# Fully depleted silicon on sapphire: limits and scaling of the body factor

## 1. Model and conventions

The coordinate $x$ runs from the front interface ($x=0$) to the back interface ($x=t_{si}$) of a p-type film. The potential $\psi$ is zero in neutral p-type silicon, with surface values $\psi_1$ (front) and $\psi_2$ (back).

All capacitances are per unit area:

- front insulator: $C_{ox1}=\varepsilon_1/t_1$
- film: $C_{si}=\varepsilon_s/t_{si}$
- sapphire: $C_{ox2}=\varepsilon_2/t_2$
- interface traps: $C_{it1}=q^2D_{it1}$ and $C_{it2}=q^2D_{it2}$, with $D_{it}$ in states per area and energy.

Premises:

- The channel is long, the drain voltage is fixed, and the current is proportional to the electron charge per area $Q_n$ with a factor independent of the gate.
- The film is depleted throughout, and mobile charge is left out of Poisson's equation.
- The doping $N_A$ is uniform.
- The trap densities are constant over the swept energy range, and the traps follow a slow gate sweep.
- The electrode behind the sapphire is held at a fixed voltage.

The thermal voltage is $v_t=kT/q$. The swing is $S=dV_{G1}/d\log_{10}I$, in volts per decade.

## 2. Body factor

Poisson's equation $\psi''=qN_A/\varepsilon_s$ gives the fields at the two surfaces, counted positive along $+x$:

$$E_1=\frac{\psi_1-\psi_2}{t_{si}}+\frac{qN_At_{si}}{2\varepsilon_s},\qquad E_2=\frac{\psi_1-\psi_2}{t_{si}}-\frac{qN_At_{si}}{2\varepsilon_s}.$$

Raising $\psi$ by $d\psi$ changes the trap charge by $-C_{it}\,d\psi$. Gauss's law at each interface, differentiated at fixed doping and fixed back voltage, then reads

$$C_{ox1}(dV_{G1}-d\psi_1)=C_{si}(d\psi_1-d\psi_2)+C_{it1}\,d\psi_1,$$

$$C_{si}(d\psi_1-d\psi_2)=(C_{ox2}+C_{it2})\,d\psi_2.$$

The second line gives the back-surface following ratio

$$r=\frac{d\psi_2}{d\psi_1}=\frac{C_{si}}{C_{si}+C_{ox2}+C_{it2}}.$$

Inserting it in the first line gives the body factor $n=dV_{G1}/d\psi_1$ for a **depleted back interface**:

$$n=1+\frac{C_{it1}}{C_{ox1}}+\frac{C_{si}}{C_{ox1}}\,\frac{C_{ox2}+C_{it2}}{C_{si}+C_{ox2}+C_{it2}}.$$

For an **accumulated back interface**, take $\psi_2$ as pinned. Then $d\psi_2=0$ and

$$n_{acc}=1+\frac{C_{si}+C_{it1}}{C_{ox1}}.$$

For a **bulk device** with the same doping, front insulator and front traps, the depletion charge has magnitude $\sqrt{2q\varepsilon_sN_A\psi_1}$. Its derivative is $\varepsilon_s/x_d$, so

$$n_{bulk}=1+\frac{\varepsilon_s/x_d+C_{it1}}{C_{ox1}},\qquad x_d=\sqrt{\frac{2\varepsilon_s\psi_1}{qN_A}}.$$

At the onset of strong inversion $x_d$ becomes $x_{dmax}$.

If the electrons sit in a sheet at the front surface, $Q_n\propto e^{\psi_1/v_t}$ and

$$S=n\,v_t\ln 10 .$$

Section 7 removes the sheet premise.

## 3. Dimensional analysis

Seven quantities enter: $S$, $v_t$ and five capacitances. They carry two independent dimensions, voltage and capacitance per area. This leaves five groups: $S/v_t$ and four capacitance ratios.

The circuit reduces the count. $C_{ox2}$ and $C_{it2}$ enter through their sum $C_b=C_{ox2}+C_{it2}$. Define two lengths and one ratio:

$$\lambda=\frac{\varepsilon_s}{C_{ox1}},\qquad \ell=\frac{\varepsilon_s}{C_b},\qquad \delta=\frac{C_{it1}}{C_{ox1}} .$$

Here $\lambda$ is the silicon-equivalent thickness of the front insulator, and $\ell$ is that of the back load. The series connection of $C_{si}$ and $C_b$ adds lengths:

$$n=1+\delta+\frac{\lambda}{t_{si}+\ell}.$$

The three cases differ in one length:

| Case | Length under $\lambda$ |
|---|---|
| back depleted | $t_{si}+\ell$ |
| back accumulated | $t_{si}$ |
| bulk | $x_d$ |

**Ordering.** For finite $\ell$, $n<n_{acc}$. For $t_{si}<x_d$, also $n_{bulk}<n_{acc}$. The remaining comparison needs its own condition:

$$n<n_{bulk}\iff t_{si}+\ell>x_d\iff C_{ox2}+C_{it2}<\frac{\varepsilon_s}{x_d-t_{si}} .$$

A thick buried insulator makes $C_{ox2}$ small, but the order $n<n_{bulk}<n_{acc}$ also requires a small enough $C_{it2}$.

## 4. Numbers for the setting

Conditions: $T=$ 300 K, $t_{si}=$ 100 nm, $D_{it2}=$ 10¹² cm⁻² eV⁻¹.

Compiled static dielectric constants: silicon 11.7 (Ioffe Institute, 300 K); sapphire parallel to the $c$ axis 11.614 (Stokey 2021). The model puts the $c$ axis along the film normal.

Assumed model parameters:

- sapphire thickness 0.5 mm
- front insulator of relative permittivity 4 and thickness 10 nm
- $D_{it1}=$ 10¹¹ cm⁻² eV⁻¹
- $N_A=$ 2 × 10¹⁶ cm⁻³
- reference front potential $\psi_1=$ 0.7 V.

The capacitances follow:

| Element | Value (F/cm²) |
|---|---|
| $C_{ox1}$ | 3.54 × 10⁻⁷ |
| $C_{si}$ | 1.04 × 10⁻⁷ |
| $C_{ox2}$ | 2.06 × 10⁻¹¹ |
| $C_{it1}$ | 1.60 × 10⁻⁸ |
| $C_{it2}$ | 1.60 × 10⁻⁷ |

The lengths are $\lambda=$ 29.2 nm, $\ell=$ 64.6 nm and $x_d=$ 213 nm. The thermal floor is $v_t\ln 10=$ 59.5 mV per decade.

| Case | $n$ | $S=n\,v_t\ln10$ (mV/decade) |
|---|---|---|
| back depleted | 1.22 | 72.8 |
| bulk | 1.18 | 70.4 |
| back accumulated | 1.34 | 79.6 |

The model has $t_{si}+\ell=$ 165 nm, which is less than $x_d$. Its order is therefore $n_{bulk}<n<n_{acc}$: the back traps cost the film its advantage over bulk. The advantage returns below

$$D_{it2}^{bulk}=\frac{1}{q^2}\left(\frac{\varepsilon_s}{x_d-t_{si}}-C_{ox2}\right),$$

here 5.73 × 10¹¹ cm⁻² eV⁻¹. With $D_{it2}=0$ the depleted film has $n=$ 1.05, below the bulk value.

The body factor $n$ is plotted against the back trap density $D_{it2}$ for $t_{si}=$ 100 nm, $t_1=$ 10 nm, $D_{it1}=$ 10¹¹ cm⁻² eV⁻¹ and $N_A=$ 2 × 10¹⁶ cm⁻³, with the other parameters also as listed above. The curve for the depleted back interface rises with $D_{it2}$, crosses the bulk level at $D_{it2}^{bulk}$ and approaches the accumulated level when the traps are dense.

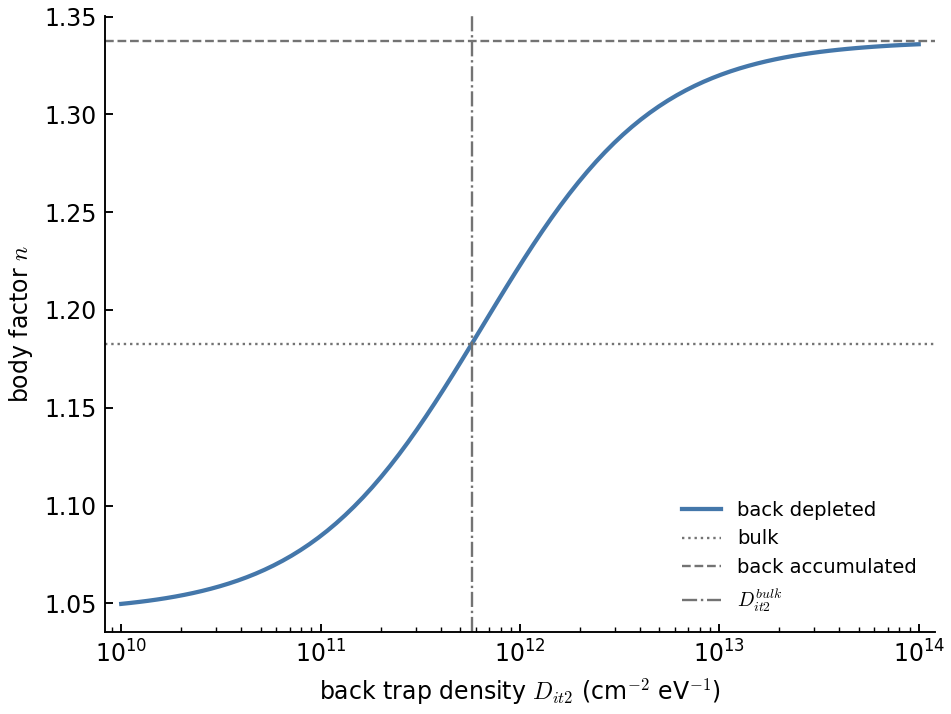

## 5. Small and large regimes

### Back load and back traps

Let $b=C_b/C_{si}=t_{si}/\ell$. The film term is $(C_{si}/C_{ox1})f$, with

$$f=\frac{b}{1+b}=\begin{cases} b-b^2+\dots & b\ll1\\ 1-1/b+\dots & b\gg1.\end{cases}$$

- *Small $b$:* the back surface follows the front, $r\to1$. The film term tends to $C_b/C_{ox1}$, with leading correction $-C_b^2/(C_{si}C_{ox1})$.
- *Large $b$:* the back surface is held, $r\to0$. The body factor tends to $n_{acc}$, with leading correction $-C_{si}^2/(C_bC_{ox1})$. Dense traps thus give the same limit as accumulation.

The remainders follow by subtraction:

$$f-(b-b^2)=b^2f,\qquad f-(1-1/b)=f/b^2 .$$

The relative error of the two-term form is therefore $b^2$ on the small side and $1/b^2$ on the large side. It is 1/100 at $b=1/10$ and at $b=10$. The setting has $b=$ 1.55, with relative errors 2.39 and 0.418, so it calls for the full formula.

| $b$ | $D_{it2}$ (cm⁻² eV⁻¹) | $n$ | $n\,v_t\ln10$ (mV/decade) |
|---|---|---|---|
| 1/10 | 6.45 × 10¹⁰ | 1.07 | 63.8 |
| 1 | 6.46 × 10¹¹ | 1.19 | 70.9 |
| 1.55 | 10¹² | 1.22 | 72.8 |
| 10 | 6.47 × 10¹² | 1.31 | 78.0 |

### Film thickness

At fixed $\ell$, the film term has the tails

$$\frac{\lambda}{t_{si}+\ell}=\begin{cases}\dfrac{\lambda}{\ell}-\dfrac{\lambda t_{si}}{\ell^2}+\dots & t_{si}\ll\ell\\[2mm] \dfrac{\lambda}{t_{si}}-\dfrac{\lambda\ell}{t_{si}^2}+\dots & t_{si}\gg\ell.\end{cases}$$

- *Thin film:* $n\to1+(C_{it1}+C_{it2}+C_{ox2})/C_{ox1}$. Both interfaces load the gate as if they were one. In the model this limit is $n=$ 1.50.
- *Thick film:* $n$ approaches $n_{acc}$, whose film term $\lambda/t_{si}$ itself falls as $1/t_{si}$.

Full depletion bounds the thick side. With zero field at the back surface, $E_2=0$ gives $\psi_1-\psi_2=qN_At_{si}^2/(2\varepsilon_s)$, and $\psi_2>0$ requires $t_{si}<x_d$. Since the model has $x_d<10\,\ell$, its film leaves full depletion before it reaches $b=10$ by thickness at this bias.

### Sapphire thickness

For thick sapphire, $C_{ox2}\to0$, and the leading correction to $n$ is

$$\Delta n=\frac{C_{ox2}}{C_{ox1}}\left(\frac{C_{si}}{C_{si}+C_{it2}}\right)^2 .$$

The model gives $\Delta n=$ 8.95 × 10⁻⁶. Back traps reduce this sensitivity, since they reduce the back-surface motion.

For thin sapphire, $C_{ox2}\to\infty$ and $n\to n_{acc}-C_{si}^2/(C_{ox1}C_{ox2})$.

### Front insulator

All terms beyond unity scale as $t_1$:

$$n=1+\frac{t_1}{t_1^*},\qquad t_1^*=\frac{\varepsilon_1}{C_{it1}+\varepsilon_s/(t_{si}+\ell)} .$$

- *Thin:* $n\to1$, with the correction $t_1/t_1^*$.
- *Thick:* $n\to t_1/t_1^*$, with the relative correction $t_1^*/t_1$.

### Front traps

The dependence is linear. For small $D_{it1}$ the film term controls $n-1$. For large $D_{it1}$, $n\to C_{it1}/C_{ox1}$, with the additive correction $1+\lambda/(t_{si}+\ell)$.

### Doping and temperature

$N_A$ drops out of $n$ for the fully depleted film, because the depletion charge is fixed. It enters $n_{bulk}$ and the condition for full depletion.

At fixed $n$, $S$ is proportional to $T$, with slope $n(k/q)\ln10=$ 0.243 mV per decade per kelvin.

## 6. Crossovers

Each value holds the other parameters of Section 4 fixed.

| Parameter | Criterion | Value |
|---|---|---|
| $t_{si}$ | $t_{si}=\ell$ | 64.6 nm |
| $D_{it2}$ | $C_b=C_{si}$ | 6.46 × 10¹¹ cm⁻² eV⁻¹ |
| $D_{it2}$ | $C_{it2}=C_{ox2}$ | 1.28 × 10⁸ cm⁻² eV⁻¹ |
| $t_2$ | $C_{ox2}=C_{si}+C_{it2}$ | 39.0 nm |
| $t_1$ | $n=2$ | 44.9 nm |
| $D_{it1}$ | $C_{it1}=\varepsilon_s/(t_{si}+\ell)$ | 3.93 × 10¹¹ cm⁻² eV⁻¹ |
| $N_A$ | $x_d=t_{si}+\ell$ | 3.34 × 10¹⁶ cm⁻³ |
| $N_A$ | $x_d=t_{si}$ | 9.05 × 10¹⁶ cm⁻³ |

The criterion for $t_2$ marks the midpoint of $n$ between its thick- and thin-sapphire limits. This follows from

$$n_{acc}-n=\frac{C_{si}^2}{C_{ox1}(C_{si}+C_{it2}+C_{ox2})},$$

which halves when $C_{ox2}$ rises from zero to $C_{si}+C_{it2}$.

The two doping values bound a window. Inside it, $t_{si}<x_d<t_{si}+\ell$, and the order is $n<n_{bulk}<n_{acc}$. The assumed doping lies below the window.

## 7. Finite depth of the electron charge

Now let the electrons occupy the film, with $Q_n\propto\int_0^{t_{si}}e^{\psi(x)/v_t}dx$. The doping is fixed, so a potential increment obeys Laplace's equation and is linear in depth:

$$d\psi(x)=d\psi_1\left[1-(1-r)\frac{x}{t_{si}}\right],\qquad 1-r=\frac{t_{si}}{t_{si}+\ell}.$$

Let $\bar x$ be the charge centroid, the mean depth weighted by $e^{\psi/v_t}$. Differentiating $\ln Q_n$ gives

$$S=\frac{n\,v_t\ln10}{1-\bar x/(t_{si}+\ell)} .$$

The sheet result is the limit $\bar x\to0$. The leading relative correction is $+\bar x/(t_{si}+\ell)$: charge below the surface responds less to the gate.

**Narrow layer.** If the potential is linear across a charge layer much thinner than the film, the weight is $e^{-E_1x/v_t}$ and $\bar x=v_t/E_1$.

**Reference bias.** Choose the back voltage so that $E_2=0$. Then $\psi_1-\psi_2=$ 0.155 V and $\psi_2=$ 0.545 V. The equilibrium hole density at the back is 6.90 × 10⁻¹⁰ of the doping, consistent with depletion there.

- The narrow-layer estimate is $\bar x=$ 8.36 nm.
- The integral over the film gives $\bar x=$ 11.2 nm.
- The swing becomes $S=$ 78.1 mV per decade, against 72.8 mV per decade for the sheet.

**Thin film.** Keep $E_2=0$ and $N_A$ fixed as $t_{si}\to0$. The potential drop falls as $t_{si}^2$, so $\bar x\to t_{si}/2$. To first order in $t_{si}$,

$$\frac{S}{v_t\ln10}=1+\delta+\frac{\lambda}{\ell}+\frac{t_{si}}{2\ell}\left(1+\delta-\frac{\lambda}{\ell}\right).$$

The body factor falls with $t_{si}$, yet $S$ rises at first if $\lambda/\ell<1+\delta$, that is, if $C_b<C_{ox1}+C_{it1}$. The model meets this condition. Its thin-film limit is 89.2 mV per decade, above the value at $t_{si}=$ 100 nm. Since $S$ is continuous in $t_{si}$, it passes through a maximum between these two thicknesses.

## 8. Scaling all thicknesses

Divide $t_1$, $t_{si}$ and $t_2$ by $\kappa$ and keep the trap densities. The three geometric capacitances grow by $\kappa$, while $C_{it1}$ and $C_{it2}$ stay. Since $n$ depends on capacitance ratios,

$$n(\kappa;D_{it1},D_{it2})=n(1;D_{it1}/\kappa,D_{it2}/\kappa).$$

Shrinking the stack by $\kappa$ has the same effect on $n$ as cleaning both interfaces by $\kappa$. For large $\kappa$ the trap contribution decays as

$$n-n_0=\frac{1}{\kappa}\left[\frac{C_{it1}}{C_{ox1}}+\frac{C_{it2}}{C_{ox1}}\left(\frac{C_{si}}{C_{si}+C_{ox2}}\right)^2\right]+\dots,$$

where $n_0$ is the trap-free body factor and the capacitances are those before scaling.

For $\kappa=2$ the model goes from $n=$ 1.22 to $n=$ 1.15. Multiplying $N_A$ by $\kappa^2$ at fixed $\psi_1$ keeps $x_d/t_{si}$ and, for $E_2=0$, the potential drop across the film. The ratio $\bar x/t_{si}$ is then unchanged too.